WEIBULL LIFETIMES FROM MANY WEAK COLUMNS
Margin comments on a limit theorem and its inversion

STATEMENT. A large HfO₂ capacitor is modelled as N square columns side by side. The columns fail independently, each with the same probability F(t) of having failed by time t, and the capacitor fails with its first column. If F(t) is close to (t/c)^b at small t, with b > 0 and c > 0, then the capacitor lifetime T, multiplied by N^(1/b)/c, converges to a Weibull law with slope b and unit scale, whatever the rest of F.

PROBLEM. The columns have an assumed side of 5 nm. Four groups of 99 capacitors, each group with its own area A, are held at one voltage and temperature. The median failure times below were made for this exercise and rounded to three figures.

A = 10⁻⁶ cm²: median 21100 s
A = 10⁻⁵ cm²: median 4500 s
A = 10⁻⁴ cm²: median 1180 s
A = 10⁻³ cm²: median 259 s

A fifth group of 99 capacitors, with A = 10⁻⁴ cm², gives a lower quartile of 672 s and an upper quartile of 1710 s, made and rounded in the same way. Find b and c with their standard errors, and the time by which a fraction 0.01 of capacitors with A = 10⁻² cm² has failed.

[1] On “close to (t/c)^b”.
The premise is a ratio: F(t)/(t/c)^b → 1 as t → 0 from above. A small difference F(t) − (t/c)^b would not do, since both terms vanish at t = 0 for any b and c.

[2] On “converges”.
The convergence is in distribution. The capacitor survives time t if all its columns do, so independence gives
P(T > t) = (1 − F(t))^N.
Fix x > 0 and put t = c x N^(−1/b). This time tends to 0 as N grows. With p = F(t), the premise gives
N p = x^b · F(t)/(t/c)^b → x^b.

[3] On the step from (1 − p)^N to an exponential.
Here p changes with N, so the textbook limit for a fixed numerator needs a supplement. Write −ln(1 − p) as the integral of 1/(1 − u) from u = 0 to u = p. The integrand lies between 1 and 1/(1 − p), hence
N p ≤ −N ln(1 − p) ≤ N p/(1 − p).
Both bounds tend to x^b, because p → 0. Therefore
P(T N^(1/b)/c > x) → exp(−x^b),
which is the Weibull law claimed.

[4] On “whatever the rest of F”.
For each fixed x the proof evaluates F at a single time, and that time moves to 0. Two column laws show what this means. With τ = t/c, let law A be F = τ^b/(1 + τ^b). Let law B be F = τ^b up to τ = 1 and F = 1 afterwards. Setting (1 − F)^N = 1/2 gives the capacitor medians:
law A: τ^b = 2^(1/N) − 1
law B: τ^b = 1 − 2^(−1/N)
The ratio of the right-hand sides is 2^(1/N), so the logarithms of the two medians differ by (ln 2)/(bN), which vanishes as N grows.

[5] On the meaning of c.
At t = c, law A has F = 1/2 and law B has F = 1, although b and c are the same. So c is the scale of the early power law and marks no fixed failed fraction of columns. The capacitor's own Weibull scale in the limit law is c N^(−1/b).

[6] On using medians instead of means.
Convergence in distribution does not carry the mean with it. Take 1 − F(t) = 1/(1 + ln(1 + t/c)), which satisfies the premise with b = 1. The mean of T is the integral of (1 − F)^N over t. With z = ln(1 + t/c) it becomes c times the integral of e^z/(1 + z)^N from 0 to ∞. The integrand grows without bound, so the mean is infinite for every N. The median does converge, because the limit law is continuous and strictly increasing.

[7] On making the inversion linear.
From here on the limit law is used at the finite N of the capacitors, where N = A/(column area). Its median satisfies N (t/c)^b = ln 2. Put s = 1/b, y = ln(t/1 s), a = ln(c/1 s) and v = ln(N/ln 2). Then
y = a − s v.
For the four areas, the medians of the limit law give four points on a line whose slope is −1/b. The constant ln 2 inside v matters for c and drops out of the slope.

[8] On the fit.
Minimise Σ(yᵢ − a + s vᵢ)². The derivative with respect to a gives a = ȳ + s v̄, where bars denote means over the four areas. Inserting this and setting the derivative with respect to s to zero gives
ŝ = −Σ(vᵢ − v̄) yᵢ / S, with S = Σ(vᵢ − v̄)²,
â = ȳ + ŝ v̄.
The readings yield ŝ = 0.631, so b̂ = 1/ŝ = 1.58, and ĉ = 3.8 × 10⁸ s.
With these values, the difference in comment [4] is 1.1 × 10⁻⁷ for the smallest capacitor.

[9] On the error of one median.
Let n be the number of capacitors in a group and G(t) the failure probability of one capacitor. Then U = G(T) is uniform between 0 and 1. The median is the failure of rank (n + 1)/2, and its U follows a Beta law with mean 1/2 and variance 1/(4(n + 2)). For the Weibull law,
y = a + s ln(−ln(1 − U)) − s ln N,
dy/dU = s/[(1 − U)(−ln(1 − U))] = 2s/ln 2 at U = 1/2.
To first order the standard error of y is therefore
σ = s/(ln 2 · √(n + 2)).
With ŝ for s this is 0.091. Integrating over the full Beta law instead gives σ/s = 0.145, against 0.144 from the first-order formula. Rounding to three figures shifts y by at most −ln(1 − 1/200), which is less than a tenth of σ.

[10] On equal weights.
The formula for σ contains s and n but not N. Groups of equal size thus have equal errors in y, whatever their area, and the unweighted sum in [8] treats them correctly. As a check, Σ(yᵢ − â + ŝ vᵢ)²/σ² is 0.92. Four points less two fitted parameters give it an expectation of 2.

[11] On how the errors reach b and c.
The groups are independent, and ŝ is a linear combination of the yᵢ, so
Var ŝ = σ²/S.
Since δb = −b² δs, the relative errors of b and s agree to first order:
δb/b = 1/(ln 2 · √((n + 2) S)).
Next, ȳ and ŝ are uncorrelated, because Σ(vᵢ − v̄) = 0. From â = ȳ + ŝ v̄ it follows that
Var â = σ² (1/4 + v̄²/S).
The results are
b = 1.58 ± 0.04,
ln(c/1 s) = 19.76 ± 0.34.
One standard error in c is thus a factor of 1.40 up or down. The term v̄²/S dominates: c is the line's value at v = 0, and v̄ = 19.0 lies far from there compared with the spread √S = 5.1.

[12] On an independent route to b.
The limit law ties the area dependence to the scatter within one area: both contain the same b. For the quartiles, −ln(1 − U) equals ln(4/3) and ln 4, hence
ln(t_upper/t_lower) = s κ, with κ = ln[ln 4/ln(4/3)].
The fifth group gives b = 1.68. For its error, the quartiles have ranks (n + 1)/4 and 3(n + 1)/4. Each U has variance 3/(16(n + 2)), and their covariance is 1/(16(n + 2)). With the derivatives g₁ = 4/(3 ln(4/3)) and g₃ = 4/ln 4 from [9], taken per unit s, the relative error of b is
√(3g₁² + 3g₃² − 2g₁g₃)/(4κ√(n + 2)).
This makes the second value 1.68 ± 0.21. The fifth group is separate from the other four, so the variances add. The two slopes differ by 0.10, within the combined standard error of 0.22. The readings are consistent with one b for both effects.

[13] On the assumed column size.
Multiply the column area by λ. Every N is divided by λ and every v falls by ln λ. Differences of v stay the same, so ŝ and b̂ do too, while ĉ is multiplied by λ^(−1/b̂). The medians therefore determine b and the product c · (column area)^(1/b), but not c and the column area separately. The value of c found here belongs to the assumed side. A common factor in all measured times likewise leaves b̂ alone and multiplies ĉ by that factor.

[14] On projecting to another area and fraction.
A fraction p of the capacitors has failed when N (t/c)^b = −ln(1 − p). With v_p = ln[N/(−ln(1 − p))], the projected time obeys
ln(t_p/1 s) = â − ŝ v_p = ȳ − ŝ (v_p − v̄),
and the second form gives
Var ln t_p = σ² [1/4 + (v_p − v̄)²/S].
For the fraction 0.01 and area 10⁻² cm² the result is t_p = 4.2 s, with a standard error of 0.18 in ln t_p, or a factor of 1.20. The assumed column size cancels, since v_p and v̄ shift together.

The two lines run parallel on logarithmic axes. They give the times by which half of the capacitors (upper line) and a fraction p = 0.01 of them (lower line) have failed, as functions of the area A, with b̂, ĉ and the column side of 5 nm held fixed. The four given medians lie close to the upper line, and the projected t_p sits on the lower one at A = 10⁻² cm², beyond the largest area used in the fit.

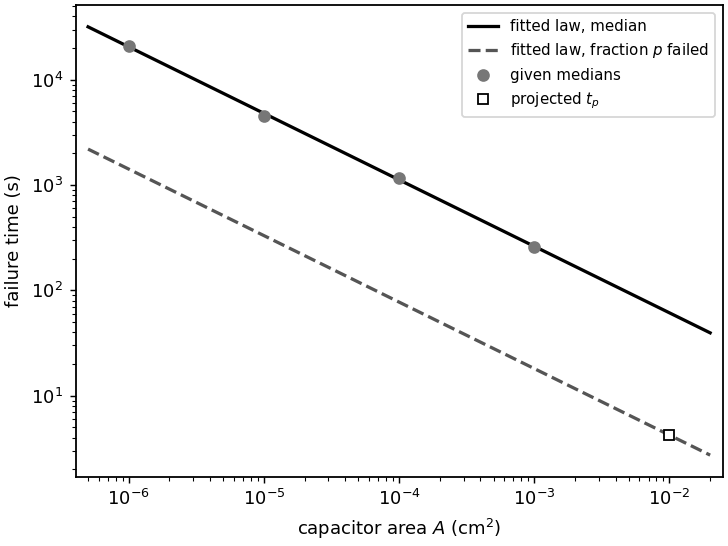

[15] On quoting b and c without their correlation.
The errors of â and ŝ have the correlation coefficient
ρ = v̄/√(v̄² + S/4) = 0.991.
A steeper line through the same data has a higher intercept, and in â − ŝ v_p the two errors largely cancel. Adding them as if independent would give 0.61 in place of 0.18 for the error of ln t_p.